Dear colleague,

The loss limit $\pi/\sqrt C$ for a resonator-mediated iSWAP assumes that the spin–photon coupling is switched smoothly. I derive below what abrupt switching adds, and evaluate it for silicon hole spins with your coupling and linewidth.

## The model and the limit

Two identical spins couple with equal strength $g$ to one resonator mode. I set $\hbar=1$, so all energies are angular frequencies. The spin frequency exceeds the resonator frequency by $D>0$. The rates $\gamma$ (each spin) and $k$ (photon) are energy decay rates into zero-temperature baths, and there is no pure dephasing. In the rotating-wave approximation, and in the frame of the spin frequency,

$$H=-D\,a^\dagger a+g\sum_{j=1,2}\left(a^\dagger\sigma_j^-+a\,\sigma_j^+\right).$$

The input is $|10\rangle$ with an empty resonator. It is an equal superposition of the bright state $|B\rangle=(|10\rangle+|01\rangle)/\sqrt2$ and the dark state $|A\rangle=(|10\rangle-|01\rangle)/\sqrt2$. The dark state does not couple to the photon. The bright state couples with strength $\sqrt2\,g$, and the two resulting dressed states have energies

$$E_\pm=\frac{-D\pm\Omega}{2},\qquad \Omega=\sqrt{D^2+8g^2}.$$

The upper one is spin-like, with $E_+\simeq 2g^2/D$ for $D\gg g$. Its photon weight is

$$w=\frac12\left(1-\frac D\Omega\right)\simeq\frac{2g^2}{D^2}.$$

The excitation moves to the other spin when the bright part has gained a phase $\pi$ relative to the dark part, at

$$T=\frac{\pi}{E_+}=\frac{2\pi}{\Omega-D}\simeq\frac{\pi D}{2g^2}.$$

This is the exchange that an iSWAP requires, up to local phases.

Now let the coupling rise and fall slowly compared with $1/D$, but quickly compared with $T$. The bright state then turns into the spin-like dressed state and back again. Half of the population is bright, so the mean photon number during the gate is $w/2=g^2/D^2$. For small loss and $k\gg\gamma$, the lost excitation is

$$L_0=\gamma T+\frac w2\,kT=\frac\pi2\left(\frac{D\gamma}{g^2}+\frac kD\right).$$

Setting the derivative with respect to $D$ to zero gives

$$D_0=g\sqrt{\frac k\gamma},\qquad L_0(D_0)=\frac{\pi}{\sqrt C},\qquad C=\frac{g^2}{k\gamma}.$$

Smooth switching enters at one point: the bright state is taken to occupy a single dressed state. Without that, the photon weight $g^2/D^2$ is not the whole story.

## Abrupt switching

Suppose that the coupling jumps from zero to $g$, stays there for the time $T$, and jumps back. The bright state has not changed during the first jump. It now has weight $1-w$ in the spin-like dressed state and weight $w$ in the photon-like one. These two parts evolve with different energies and interfere at the second jump.

For $k\ll D$ the dressed states decay independently to leading order. The spin-like state has the rate $\Gamma_S\simeq\gamma+wk$, the photon-like state the rate $k$. The amplitude to find the bright state again is therefore

$$\beta=(1-w)\,e^{-iE_+T-\Gamma_ST/2}+w\,e^{-iE_-T-kT/2}.$$

I square this, keep terms of first order in $w$, and set $\Gamma_ST\to0$ inside the terms that already carry the new factor $w$:

$$|\beta|^2\simeq 1-\Gamma_ST-2w\left(1-e^{-kT/2}\cos\Omega T\right).$$

The bright part holds half of the population. The dark part contributes its usual loss $\gamma T/2$. The excitation missing from both spins after the gate is thus

$$L=L_0+\delta L,\qquad \delta L=\frac{2g^2}{D^2}\left(1-e^{-kT/2}\cos\Omega T\right),\qquad \frac{kT}{2}\simeq\frac{\pi kD}{4g^2}.$$

This count includes a photon left in the resonator when the coupling goes off, because that excitation no longer belongs to the spins.

The correction has a simple reading. Each jump can move the excitation between the two dressed branches. The cosine says whether the second jump undoes the first, and the exponential says how much of the photon-like branch has survived to take part.

## Size for your device

You have $g/2\pi=$ 100 MHz and $k/2\pi=$ 10 MHz. For the spin relaxation I take an assumed rate $\gamma/2\pi=$ 0.1 MHz, which means a lifetime $1/\gamma$ of 1.59 µs. The numbers below are those of this model.

The cooperativity is $C=$ 10000. The smooth-switching optimum lies at $D_0/2\pi=$ 1 GHz, with a leading-order gate time of 25 ns and a loss of 3.14 percent. The ratio $k/D_0$ is 0.0100.

At this detuning, $2g^2/D_0^2=$ 0.0200, the surviving amplitude factor $e^{-kT/2}$ is 0.456, and $\cos\Omega T=$ −0.998. The second jump therefore adds to the damage of the first. The correction is

$$\delta L=\frac{2\gamma}{k}\left(1-e^{-kT/2}\cos\Omega T\right)\quad\text{at } D=D_0,$$

which amounts to 2.91 percent of an excitation, or 92.6 percent of the smooth-switching loss itself.

## Choosing the detuning for the second jump

The interference can be turned to your advantage. The cosine equals one when $\Omega T=N\pi$ with $N$ even. With $T=2\pi/(\Omega-D)$ this condition reads $2\Omega/(\Omega-D)=N$, or $(N-2)\,\Omega=ND$. Squaring and solving for $D$ gives

$$D_N=g\,\frac{\sqrt2\,(N-2)}{\sqrt{N-1}}.$$

Without decay, the abrupt gate at $D_N$ transfers the whole excitation: both dressed parts of the bright state return with the same phase. With photon loss, a remainder $(2g^2/D^2)(1-e^{-kT/2})$ stays, because the photon-like part has partly decayed before it can interfere.

The next suitable even number above your $D_0$ is $N=$ 54. It asks for $D_N/2\pi=$ 1.010 GHz. The correction there is 1.07 percent of an excitation.

Since $N\simeq D^2/(2g^2)$ for $D\gg g$, neighbouring favourable detunings are separated by about $2g^2/D$. At $D_0$ this is 20 MHz in ordinary frequency, which sets the scale on which the detuning has to be held.

## If the detuning wanders

Suppose that the detuning varies evenly over one such interval from run to run, with $T$ adjusted to it. To leading order the cosine averages to zero, and the mean loss is

$$\overline L=\frac\pi2\left(\frac{D\gamma}{g^2}+\frac kD\right)+\frac{2g^2}{D^2}.$$

The optimum now obeys

$$\gamma D^3-kg^2D=\frac{8g^4}{\pi}.$$

The right-hand side is positive, so the solution lies above $D_0$. For your device it is $D/2\pi=$ 1.61 GHz, with a mean loss of 4.28 percent, against 5.14 percent if you stay at $D_0$.

The plot below shows the leading-order loss against detuning for smooth switching and for abrupt switching, the latter with the least favourable, averaged and most favourable cosine, at fixed $g/2\pi=$ 100 MHz, $k/2\pi=$ 10 MHz and $\gamma/2\pi=$ 0.1 MHz. All three abrupt curves lie above the smooth one and approach it as $D$ grows, which moves the minimum of the mean loss well above $D_0$.

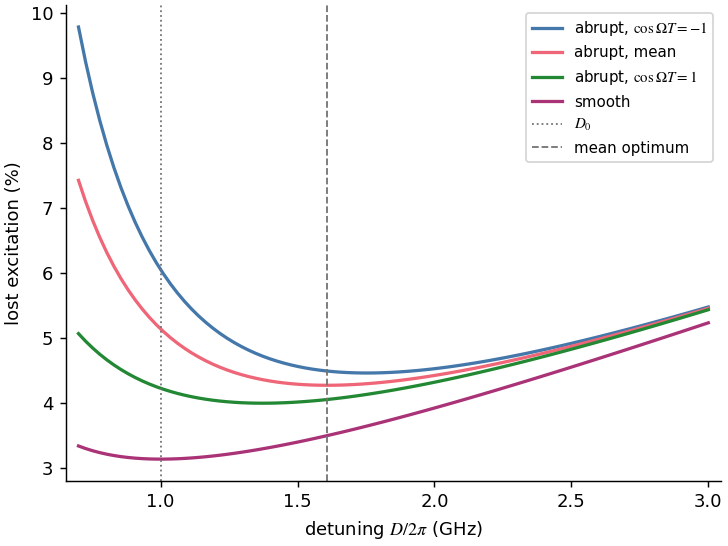

Cooperativity alone no longer fixes the result. At $D_0$ the averaged correction, divided by the smooth-switching loss, is

$$\frac{2\gamma/k}{\pi/\sqrt C}=\frac{2}{\pi\sqrt C}\left(\frac gk\right)^2.$$

Two devices with equal $C$ but different $g/k$ therefore have different losses under abrupt switching. For yours the ratio is 0.637.

## A two-step pulse

A two-step pulse can also bring the bright state into a single dressed state, to leading order. For $D\gg g$, the mixing angle between bright state and photon is $\theta\simeq\sqrt2\,g/D$, which is linear in the coupling. A jump of the angle by $\delta\theta$ feeds an amplitude of magnitude $\delta\theta$ into the photon-like branch.

Switch the coupling first to $g/2$, wait for a time $\pi/D$, and then go to $g$. The two jumps feed equal amplitudes. During the wait, the first one acquires a phase $\pi$ relative to the spin-like branch, so the two cancel at leading order in $g/D$ and $k/D$. Switch off in the same way: down to $g/2$, wait for $\pi/D$, then to zero.

The two half-coupling intervals already contribute some exchange phase. At coupling $g/2$ the bright-state shift is $g^2/(2D)$, so together they give $\pi g^2/D^2$. At full coupling this phase takes a time $\pi/(2D)$, by which the plateau has to be shortened. Each half-coupling interval lasts 0.500 ns at your $D_0$.

To check the four cases in the table, I evolved the three one-excitation amplitudes with the full $g$, $D$, $k$ and $\gamma$, without expanding in $g/D$. For the smooth case, the evolution starts in the dressed superposition that a smooth rise prepares, and the loss is the missing norm. In the other cases it starts in $|10\rangle$, and the loss is the excitation missing from the spins.

| Switching | $D/2\pi$ (GHz) | Loss, leading formula (%) | Loss, full evolution (%) |
|---|---|---|---|
| Smooth | 1 | 3.14 | 3.04 |
| Abrupt | 1 | 6.05 | 5.64 |
| Abrupt, at $D_N$ | 1.010 | 4.22 | 3.99 |
| Two-step | 1 | 3.14 | 3.10 |

The two-step pulse brings the loss back to the smooth-switching value within 5 percent, at the original detuning and without tuning $D$ to a favourable $N$. For your parameters I would therefore keep $D_0$ and shape the two edges of the pulse.

With best regards,

a theorist